\section*{Interface phonons across an interlayer}

\textbf{Student.} Consider two interfaces of a gate stack, semiconductor to interlayer and interlayer to high-permittivity oxide. I would write one phonon condition for each interface and stop there. Why should one equation contain all three materials?

\textbf{Lecturer.} Because the electric field of a mode at one interface reaches the other. Let us set up the premises and see what they demand. The semiconductor $s$ fills $z<0$, the interlayer $i$ fills $0<z<t$, and the oxide $h$ fills $z>t$. The outer media are treated as half-spaces. Each medium is isotropic, non-magnetic and local, with a relative permittivity $\varepsilon_s$, $\varepsilon_i(\omega)$ or $\varepsilon_h(\omega)$ that is uniform within it. There is no free charge beyond what $\varepsilon_s$ describes, and none at the interfaces. Damping is left out.

The stack is uniform in the plane, so a mode can be labelled by an in-plane wave vector. I put the $x$ axis along it and call its magnitude $q>0$. With $\tau$ for time, the potential is the real part of
\begin{equation}
\Phi(x,z,\tau)=f(z)\,e^{i(qx-\omega\tau)} .
\label{ansatz}
\end{equation}

\textbf{Student.} A potential alone describes electrostatics. These fields oscillate, so you have thrown away the magnetic part.

\textbf{Lecturer.} That is a premise, and it has a condition. In the full Maxwell equations, a field in medium $j$ varies along $z$ with a constant $\kappa_j$ given by
\begin{equation}
\kappa_j^2=q^2-\varepsilon_j\frac{\omega^2}{c^2} .
\label{retard}
\end{equation}
The electrostatic form replaces $\kappa_j$ by $q$. It requires
\begin{equation}
\frac{|\varepsilon_j|\,\omega^2}{c^2q^2}\ll 1
\label{cond}
\end{equation}
in each medium. We shall evaluate this ratio once we have frequencies.

\textbf{Student.} Then what equation does $f$ obey?

\textbf{Lecturer.} The field is $\mathbf E=-\nabla\Phi$ and the displacement is $\mathbf D=\varepsilon_0\varepsilon_j\mathbf E$, where $\varepsilon_0$ is the vacuum permittivity. Without free charge, $\nabla\cdot\mathbf D=0$, so inside each medium
\begin{equation}
\varepsilon_j\left(\frac{d^2f}{dz^2}-q^2f\right)=0 .
\label{laplace}
\end{equation}

\textbf{Student.} You are about to cancel $\varepsilon_j$. At a longitudinal optical frequency it is zero, and then any $f$ solves the equation.

\textbf{Lecturer.} Correct, and those solutions are bulk longitudinal modes. We look for interface modes, so we require each permittivity to be finite and non-zero at the mode frequency. We must check afterwards that the frequencies found respect this. Under that requirement $f''=q^2f$, whose general solution is a sum of $e^{qz}$ and $e^{-qz}$. In a half-space the term that grows away from the stack must vanish for the potential to stay bounded. Hence
\begin{equation}
f(z)=\left\{
\begin{array}{ll}
A\,e^{qz}, & z<0,\\
B\,e^{qz}+C\,e^{-qz}, & 0<z<t,\\
D\,e^{-q(z-t)}, & z>t.
\end{array}\right.
\label{f}
\end{equation}
The interlayer keeps both exponentials, since both are bounded there.

\subsection*{Joining the three media}

\textbf{Student.} At the interfaces the polarisation jumps, so there is bound charge. Doesn't that spoil the continuity of the displacement?

\textbf{Lecturer.} No. Bound charge is already contained in $\varepsilon_j$, and the normal component of $\mathbf D$ jumps by the free sheet charge, which our premises set to zero. The tangential electric field is continuous, and since $q\neq0$ this makes $f$ continuous. So both $f$ and $\varepsilon_j f'$ are continuous. At $z=0$, after dividing the second condition by $q$,
\begin{equation}
A=B+C,\qquad \varepsilon_sA=\varepsilon_i(B-C) .
\label{bc0}
\end{equation}
At $z=t$, in the same way,
\begin{equation}
B e^{qt}+C e^{-qt}=D,\qquad
\varepsilon_i\left(B e^{qt}-C e^{-qt}\right)=-\varepsilon_hD .
\label{bct}
\end{equation}
The minus sign on the right comes from the decay of $f$ into the oxide.

\textbf{Student.} Four equations for four amplitudes. I would solve for the ratio $B/C$ at each interface and equate the two.

\textbf{Lecturer.} The ratios are useful, but dividing can hide a case in which a divisor vanishes. Eliminate $A$ and $D$ first, which needs no division. Inserting $A$ into the second part of (\ref{bc0}) gives
\begin{equation}
(\varepsilon_i-\varepsilon_s)B-(\varepsilon_i+\varepsilon_s)C=0 .
\label{r0}
\end{equation}
Inserting $D$ into the second part of (\ref{bct}) gives
\begin{equation}
(\varepsilon_i+\varepsilon_h)e^{qt}B-(\varepsilon_i-\varepsilon_h)e^{-qt}C=0 .
\label{rt}
\end{equation}
If $B=C=0$, then $A=D=0$ too, and there is no mode. A mode therefore exists if and only if these two homogeneous equations have a non-zero solution $(B,C)$, which means that their determinant vanishes:
\begin{equation}
-(\varepsilon_i-\varepsilon_s)(\varepsilon_i-\varepsilon_h)e^{-qt}
+(\varepsilon_i+\varepsilon_s)(\varepsilon_i+\varepsilon_h)e^{qt}=0 .
\label{det}
\end{equation}
Multiplying by $e^{-qt}$, which is never zero, gives the secular equation
\begin{equation}
(\varepsilon_i+\varepsilon_s)(\varepsilon_i+\varepsilon_h)
=(\varepsilon_i-\varepsilon_s)(\varepsilon_i-\varepsilon_h)\,e^{-2qt} .
\label{secular}
\end{equation}

\textbf{Student.} The exponent worries me. The field crosses a thickness $t$, so I expected $e^{-qt}$.

\textbf{Lecturer.} The coupling is a round trip. Equation (\ref{rt}) compares a term that has grown by $e^{qt}$ with one that has decayed by $e^{-qt}$, and their ratio contains $e^{-2qt}$. You can also test the equation by removing the interlayer. At $t=0$ the difference of the two sides is
\begin{equation}
(\varepsilon_i+\varepsilon_s)(\varepsilon_i+\varepsilon_h)
-(\varepsilon_i-\varepsilon_s)(\varepsilon_i-\varepsilon_h)
=2\varepsilon_i(\varepsilon_s+\varepsilon_h) .
\label{tzero}
\end{equation}
Since $\varepsilon_i\neq0$, what remains is $\varepsilon_s+\varepsilon_h=0$. That is the condition for a single interface between $s$ and $h$, and the interlayer has dropped out of it.

\subsection*{When the interfaces separate}

\textbf{Student.} For large $qt$ the exponential goes to zero, so the left side must vanish, and I get my two conditions back:
\begin{equation}
\varepsilon_i+\varepsilon_s=0
\qquad\mbox{or}\qquad
\varepsilon_i+\varepsilon_h=0 .
\label{separate}
\end{equation}

\textbf{Lecturer.} Now I push back. The permittivities depend on $\omega$, and $\omega$ moves as $qt$ grows. If it moved towards a frequency where a permittivity diverges, the right side need not go to zero. We need an argument that covers this.

\textbf{Student.} Then you have to say what the permittivities are.

\textbf{Lecturer.} Take a constant $\varepsilon_s>0$ and one undamped oscillator in each oxide. For $j=i,h$, let $\varepsilon_j^0$ be the static permittivity, $\varepsilon_j^\infty$ the permittivity far above the oscillator frequency, and $\omega_j$ the transverse optical frequency, with $\varepsilon_j^0>\varepsilon_j^\infty>0$:
\begin{equation}
\varepsilon_j(\omega)=\varepsilon_j^\infty
+\frac{(\varepsilon_j^0-\varepsilon_j^\infty)\,\omega_j^2}{\omega_j^2-\omega^2}
=\frac{\varepsilon_j^\infty\omega^2-\varepsilon_j^0\omega_j^2}{\omega^2-\omega_j^2} .
\label{osc}
\end{equation}
Measure frequencies by $u=(\omega/\omega_i)^2$ and set $a=(\omega_h/\omega_i)^2$. Then $\varepsilon_i=N_i/D_i$ and $\varepsilon_h=N_h/D_h$, with
\begin{equation}
N_i=\varepsilon_i^\infty u-\varepsilon_i^0,\quad D_i=u-1,\quad
N_h=\varepsilon_h^\infty u-\varepsilon_h^0a,\quad D_h=u-a .
\label{nd}
\end{equation}

Next, move everything in (\ref{secular}) to the left and divide by $1+e^{-2qt}$. With $T=\tanh(qt)=(1-e^{-2qt})/(1+e^{-2qt})$ this gives
\begin{equation}
T\left(\varepsilon_i^2+\varepsilon_s\varepsilon_h\right)
+\varepsilon_i(\varepsilon_s+\varepsilon_h)=0 .
\label{tanh}
\end{equation}
Multiplication by $D_i^2D_h$ turns it into a polynomial equation $P(u)=0$:
\begin{equation}
P(u)=T\left(N_i^2D_h+\varepsilon_sN_hD_i^2\right)
+N_iD_i\left(\varepsilon_sD_h+N_h\right) .
\label{cubic}
\end{equation}
The coefficient of $u^3$ is
\begin{equation}
T\left[(\varepsilon_i^\infty)^2+\varepsilon_s\varepsilon_h^\infty\right]
+\varepsilon_i^\infty(\varepsilon_s+\varepsilon_h^\infty)>0 ,
\label{lead}
\end{equation}
so $P$ is a cubic for every $qt>0$ and also at $T=1$.

\textbf{Student.} How does a cubic help with the limit?

\textbf{Lecturer.} Its coefficients depend continuously on $T$, and its leading coefficient does not vanish. Its three roots, counted with multiplicity, therefore move continuously as $T\to1$ and none escapes to infinity. At $T=1$ the cubic factorises:
\begin{equation}
P(u)\big|_{T=1}=\left(N_i+\varepsilon_sD_i\right)\left(N_iD_h+N_hD_i\right) .
\label{factor}
\end{equation}
Away from the poles, the first factor is zero when $\varepsilon_i+\varepsilon_s=0$, and the second when $\varepsilon_i+\varepsilon_h=0$. So your conclusion holds in this model, provided that no limiting root sits at a pole.

\textbf{Student.} One factor has one root and the other has two. Are the two conditions really independent, or do the modes still spread over both interfaces?

\textbf{Lecturer.} Look at the amplitudes, for limiting roots at which the other sum is non-zero. Near $\varepsilon_i+\varepsilon_s=0$, with $\varepsilon_i+\varepsilon_h\neq0$, equation (\ref{rt}) gives
\begin{equation}
\frac{B}{C}=\frac{\varepsilon_i-\varepsilon_h}{\varepsilon_i+\varepsilon_h}\,e^{-2qt} .
\label{loc0}
\end{equation}
Then $f(t)/f(0)=(Be^{qt}+Ce^{-qt})/(B+C)$ falls in proportion to $e^{-qt}$ or faster, and the mode is bound to the semiconductor interface. Near $\varepsilon_i+\varepsilon_h=0$, with $\varepsilon_i+\varepsilon_s\neq0$, equation (\ref{r0}) gives
\begin{equation}
\frac{C}{B}=\frac{\varepsilon_i-\varepsilon_s}{\varepsilon_i+\varepsilon_s} ,
\label{loct}
\end{equation}
which stays bounded. Now $f(0)/f(t)$ falls in proportion to $e^{-qt}$ or faster, and the mode is bound to the oxide interface. Each condition then contains the two media that meet at its own interface.

\subsection*{A germanium stack with a thin interlayer}

\textbf{Student.} Take Ge/GeO$_2$/Al$_2$O$_3$ with 0.7 nm of GeO$_2$. May I use the two separate conditions?

\textbf{Lecturer.} Let us compute a model of that stack at $q=$ 0.5 nm$^{-1}$. For Ge I use the compiled static permittivity 16.2 at 300 K (Ioffe Institute) and take it as constant in frequency. The oxide parameters are assumed. The GeO$_2$-like layer has $\varepsilon_i^0=$ 5, $\varepsilon_i^\infty=$ 2.5 and $\hbar\omega_i=$ 80 meV. The Al$_2$O$_3$-like oxide has $\varepsilon_h^0=$ 9, $\varepsilon_h^\infty=$ 3 and $\hbar\omega_h=$ 50 meV. The energies below therefore belong to the model.

Here $qt=$ 0.350, so $T=$ 0.336 and $e^{-2qt}=$ 0.497.

\textbf{Student.} A root finder might miss a root, or land on a spurious root, at a pole of a permittivity, that you introduced by multiplying with $D_i^2D_h$.

\textbf{Lecturer.} Signs of $P$ settle both points. The poles of the permittivities lie at $u=a$ and $u=1$. Their zeros lie at $b=a\varepsilon_h^0/\varepsilon_h^\infty$ and $d=\varepsilon_i^0/\varepsilon_i^\infty$. With our parameters $a=$ 0.391, $b=$ 1.17 and $d=$ 2, so $a<1<b<d$. At these four points one term or another in (\ref{cubic}) drops out:
\begin{equation}
P(a)=N_h\left(T\varepsilon_sD_i^2+N_iD_i\right)<0,\qquad
P(1)=T N_i^2D_h>0,
\label{sign1}
\end{equation}
\begin{equation}
P(b)=N_iD_h\left(TN_i+\varepsilon_sD_i\right)<0,\qquad
P(d)=T\varepsilon_sN_hD_i^2>0 .
\label{sign2}
\end{equation}
In $P(a)$ the factors $N_h$, $N_i$ and $D_i$ are negative. In $P(b)$ we have $N_i<0$ and $D_h>0$. The bracket there is at least $N_i+\varepsilon_sD_i=$ 0.714, because $T\le1$ multiplies a negative number. Each of the intervals $(a,1)$, $(1,b)$ and $(b,d)$ thus holds a root. A cubic has no more than three roots, so we have them all, and none lies at a pole or a zero of a permittivity.

\textbf{Student.} And those signs hold for every $T$ between 0 and 1, including $T=1$. So each mode stays in its interval as $qt$ grows, and I can tell which separated mode it turns into.

\textbf{Lecturer.} Yes. The separated energies follow from (\ref{factor}). The first factor gives
\begin{equation}
u=\frac{\varepsilon_s+\varepsilon_i^0}{\varepsilon_s+\varepsilon_i^\infty} ,
\label{vsi}
\end{equation}
which lies in the middle interval. The second gives the quadratic
\begin{equation}
(\varepsilon_i^\infty+\varepsilon_h^\infty)u^2
-\left(\varepsilon_i^0+\varepsilon_h^\infty+a\varepsilon_i^\infty+a\varepsilon_h^0\right)u
+a(\varepsilon_i^0+\varepsilon_h^0)=0 ,
\label{vih}
\end{equation}
whose roots lie in the outer two. With $\hbar\omega=\hbar\omega_i\sqrt u$, the coupled and separated energies are as follows.

\begin{center}
\begin{tabular}{lccc}
Separated condition & Coupled (meV) & Separated (meV) & Difference (meV)\\
\hline
$\varepsilon_i+\varepsilon_h=0$, lower & 59.6 & 61.6 & -2.0\\
$\varepsilon_i+\varepsilon_s=0$ & 82.0 & 85.2 & -3.2\\
$\varepsilon_i+\varepsilon_h=0$, upper & 108.9 & 103.7 & 5.2\\
\end{tabular}
\end{center}

\textbf{Student.} You still owe me the electrostatic condition.

\textbf{Lecturer.} Over the three media and the three coupled modes, the largest value of the ratio in (\ref{cond}) is 3.2 × 10⁻⁵, so the premise is consistent with the result.

The plot below shows the difference between the coupled and separated energies of each mode against the interlayer thickness $t$, with $q=$ 0.5 nm$^{-1}$ and the permittivity parameters held fixed. All three differences approach zero in a thick interlayer, but at the 0.7 nm of this stack, marked by the vertical line, each is still larger than 1 meV in magnitude.

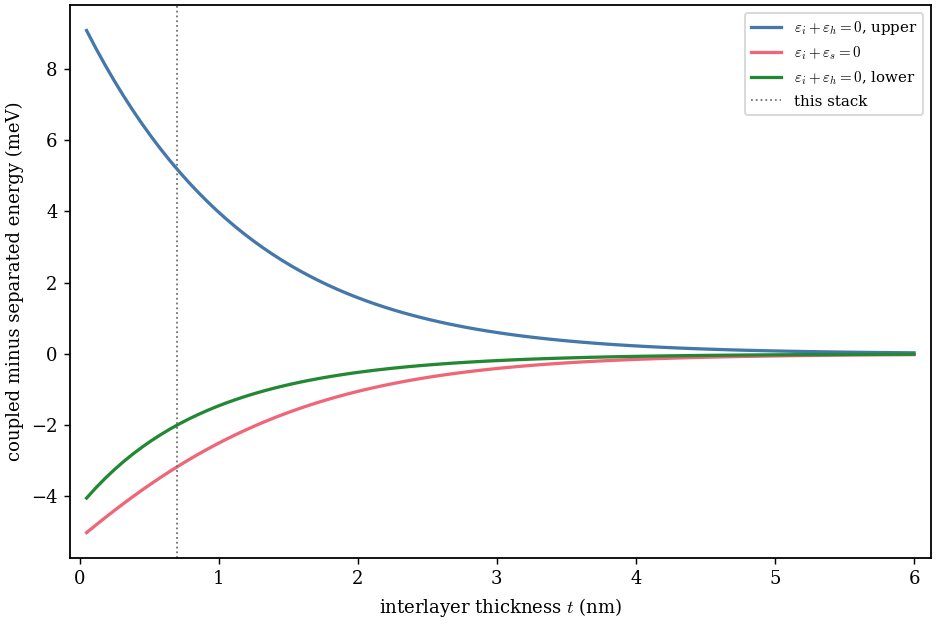

\textbf{Student.} Then my two separate conditions put the lower two modes too high and the top mode too low. For this interlayer and this $q$ I need the full secular equation if I want the energies to within 1 meV.